Problem

A gallium arsenide wafer thinned to t = 100 µm is held on a temporary carrier by a polymer adhesive, and I want to peel it off without breaking it. I represent the wafer by an isotropic, linear elastic model plate with an assumed Young's modulus E = 85 GPa and an assumed Poisson ratio ν = 0.3. I give it an assumed low fracture strength σf = 80 MPa, which I use as the allowable stress: the largest principal tensile stress has to stay below it. Separating the bond costs an assumed debond energy Γ = 2 J/m². All results below belong to this model. The carrier is rigid, and the peeling tool applies a pure bending moment to the lifted edge of the wafer.

(a) Find the moment per unit width, the radius of curvature and the peak stress during peeling.

(b) Find the minimum thickness for peeling without fracture. Compare with a wafer that has the same elastic constants and an assumed strength of 160 MPa.

(c) Find the limit on the debond energy if the weaker wafer has to keep its thickness.

(d) Check that the stress in the part still bonded does not exceed that in the lifted part. For this, treat the adhesive as a bed of linear springs with an assumed stiffness per unit area k = 1 MPa/µm.

Solution

Premises and conventions

I take x along the peel direction, y along the straight debond front, and z from the mid-plane of the wafer, pointing away from the carrier. The curvature κ = 1/R is positive when the wafer curls away from the carrier. Moments and energies are per unit width of front, so a moment has the unit N·m/m = N.

I use thin-plate theory: strains are small, normals to the mid-plane stay straight and normal, and σzz = 0. The bending is cylindrical, so εyy = 0. The flat wafer is free of stress, and the adhesive adds no bending stiffness to the lifted part. The front advances quasi-statically, and Γ is a constant that includes all dissipation in the adhesive. I treat the bonded part as semi-infinite and the peeling as steady, so that the deformed zone around the front moves along without changing shape. These premises set the range of validity of the formulas.

Stress and energy in the lifted part

With a pure moment M and no force at the edge, the moment and the curvature are uniform along the lifted part. The strain at height z is

εxx = −κz.

Hooke's law gives Eεyy = σyy − νσxx = 0, so σyy = νσxx. Then Eεxx = σxx − νσyy = (1 − ν²)σxx, or

σxx = −E′κz, with E′ = E/(1 − ν²).

I integrate through the thickness, from z = −t/2 to t/2, to get the moment:

M = −∫σxx z dz = Dκ, with D = E′t³/12. (1)

The largest tension occurs at z = −t/2, on the face that was bonded. Since σyy = νσxx and 0 < ν < 1, σxx is the largest principal stress there. I call its value σ:

σ = E′κt/2 = 6M/t². (2)

Because εyy and σzz vanish, the elastic energy per unit area is

u = ½∫σxx εxx dz = Dκ²/2 = M²/(2D). (3)

Energy balance at the front

I let the front advance by da at constant M. The zone around the front shifts with its stored energy unchanged, and the uniformly bent part becomes longer by da. The loaded edge therefore turns through an extra angle κ da, and the tool does the work Mκ da = (M²/D) da. By (3), the newly bent length stores M² da/(2D). The difference per unit of new debonded area is the energy release rate:

G = M²/D − M²/(2D) = M²/(2D). (4)

The front moves when G = Γ, which fixes the peeling moment:

M = √(2DΓ) = √(E′Γt³/6). (5)

Putting (5) into (2) gives σ² = 36M²/t⁴ = 6E′Γ/t, that is,

σ = √[6EΓ/((1 − ν²)t)]. (6)

A thicker wafer needs a larger moment, which grows as t^(3/2), but the stress per unit moment falls as 1/t². The peak stress thus falls as 1/√t. The requirement σ < σf becomes a lower bound on the thickness:

t > t_min = 6EΓ/((1 − ν²)σf²). (7)

(a) Moment, radius and stress

The plane-strain modulus and the bending stiffness are

E′ = 85 GPa/(1 − 0.3²) = 93.4 GPa,

D = (9.34 × 10¹⁰ Pa)(1.00 × 10⁻⁴ m)³/12 = 0.00778 N·m.

With 1 J/m² = 1 N/m, equations (5) and (1) give

M = √[2 × (0.00778 N·m) × (2 N/m)] = 0.176 N,

R = D/M = (0.00778 N·m)/(0.176 N) = 44.1 mm.

In (6) the quantity under the root has the unit Pa × (N/m)/m = Pa², and I find

σ = √[6 × (9.34 × 10¹⁰ Pa) × (2 N/m)/(1.00 × 10⁻⁴ m)] = 106 MPa.

This is 1.32 times the allowable stress. As the tool raises the moment, the model wafer reaches its strength before the front starts to move.

(b) Minimum thickness

In (7) the unit is Pa × (N/m)/Pa² = m, and

t_min = 6 × (9.34 × 10¹⁰ Pa) × (2 N/m)/(8.00 × 10⁷ Pa)² = 175 µm.

The 100 µm wafer falls short of this bound by 75.1 µm.

For the comparison wafer with a strength of 160 MPa, the same formula gives t_min = 43.8 µm, so that wafer peels intact at 100 µm. The two wafers carry the same peeling stress, since (6) does not contain the strength. Halving the strength multiplies the minimum thickness by four.

The bound (7) is the thickness at which the peak stress (6) equals the strength, so I plot σ against t at fixed Γ = 2 J/m², E = 85 GPa and ν = 0.3, with the two strengths as horizontal lines. The stress falls as 1/√t and crosses the 160 MPa line at 43.8 µm, but reaches the 80 MPa line only at 175 µm. Each wafer peels intact at thicknesses to the right of its crossing.

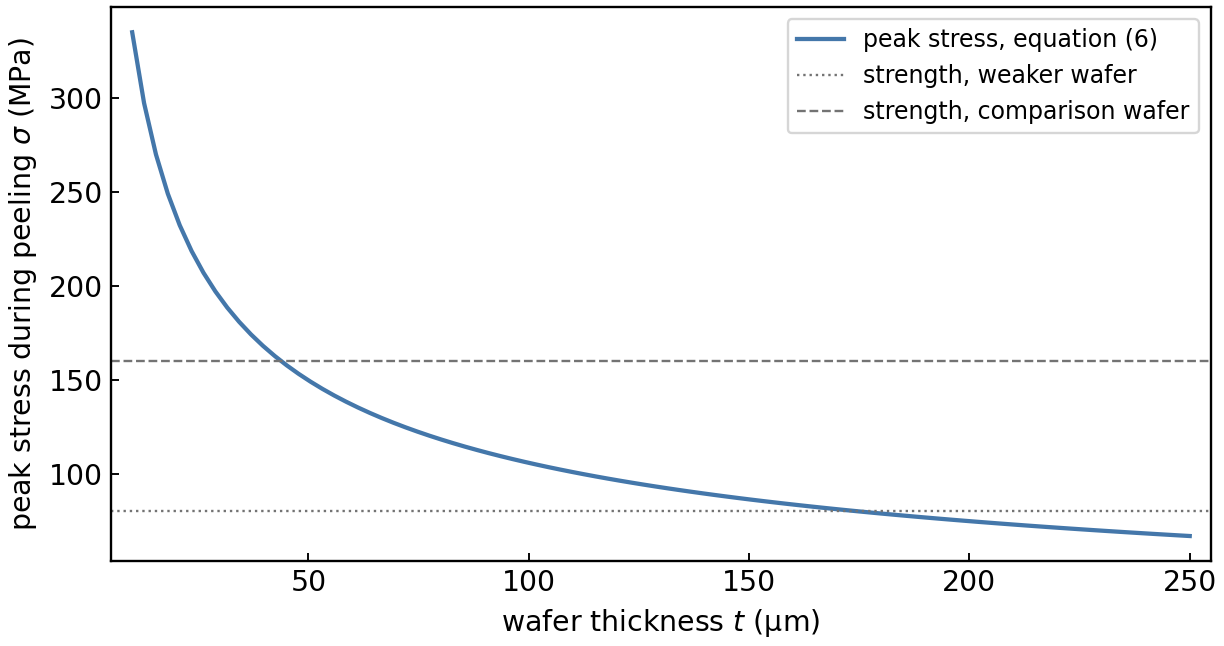

(c) Limit on the debond energy

Solving σ < σf for Γ at fixed thickness gives

Γ < Γ_max = σf²t/(6E′), (8)

Γ_max = (8.00 × 10⁷ Pa)² × (1.00 × 10⁻⁴ m)/(6 × 9.34 × 10¹⁰ Pa) = 1.14 J/m².

The debond energy has to fall below 57.1 % of its assumed value.

I can state the same limit as a curvature. By (2), the stress stays below σf as long as the radius exceeds

R_min = E′t/(2σf) = 58.4 mm.

At that radius (1) and (4) give G = D/(2R_min²), which equals Γ_max and is less than Γ. A tool that keeps the radius above R_min therefore protects the wafer but leaves it bonded, because release needs the tighter radius of 44.1 mm found in (a).

(d) Stress in the bonded part

Let s be the distance from the front into the bonded part and w(s) the lift of the wafer, with primes on w denoting derivatives with respect to s. I take the slope to be small in this part. The springs pull the wafer back with a force kw per unit area, so equilibrium requires

D w″″ + kw = 0.

At the front the moment is M and the shear force is zero: D w″(0) = M and w‴(0) = 0. With β = [k/(4D)]^(1/4), the solution that decays at large s is

w(s) = [M/(2Dβ²)] exp(−βs)(cos βs − sin βs).

Differentiating twice gives the local moment,

m(s) = D w″ = M exp(−βs)(cos βs + sin βs).

Its derivative, −2βM exp(−βs) sin βs, vanishes at βs = nπ with n = 0, 1, 2, …, where m = (−1)ⁿM exp(−nπ). The moment is thus largest in magnitude at the front, where it equals M. By (2), the bending stress in the bonded part does not exceed the value (6).

The springs also give a second route to the peeling condition. Using k = 4Dβ⁴, I find that the energy per unit area in the springs at the front is

k w(0)²/2 = 4Dβ⁴M²/(8D²β⁴) = M²/(2D).

If the springs break when this energy reaches Γ, I recover (5) for any k. With the assumed stiffness, the decay length is 1/β = 420 µm and the opening at the front is w(0) = 2 µm. The stiffness sets these two lengths and drops out of the peak stress and the minimum thickness.

The model wafer with σf = 80 MPa can therefore be peeled intact either by leaving it thicker than 175 µm at Γ = 2 J/m², or by lowering the debond energy below 1.14 J/m² at t = 100 µm.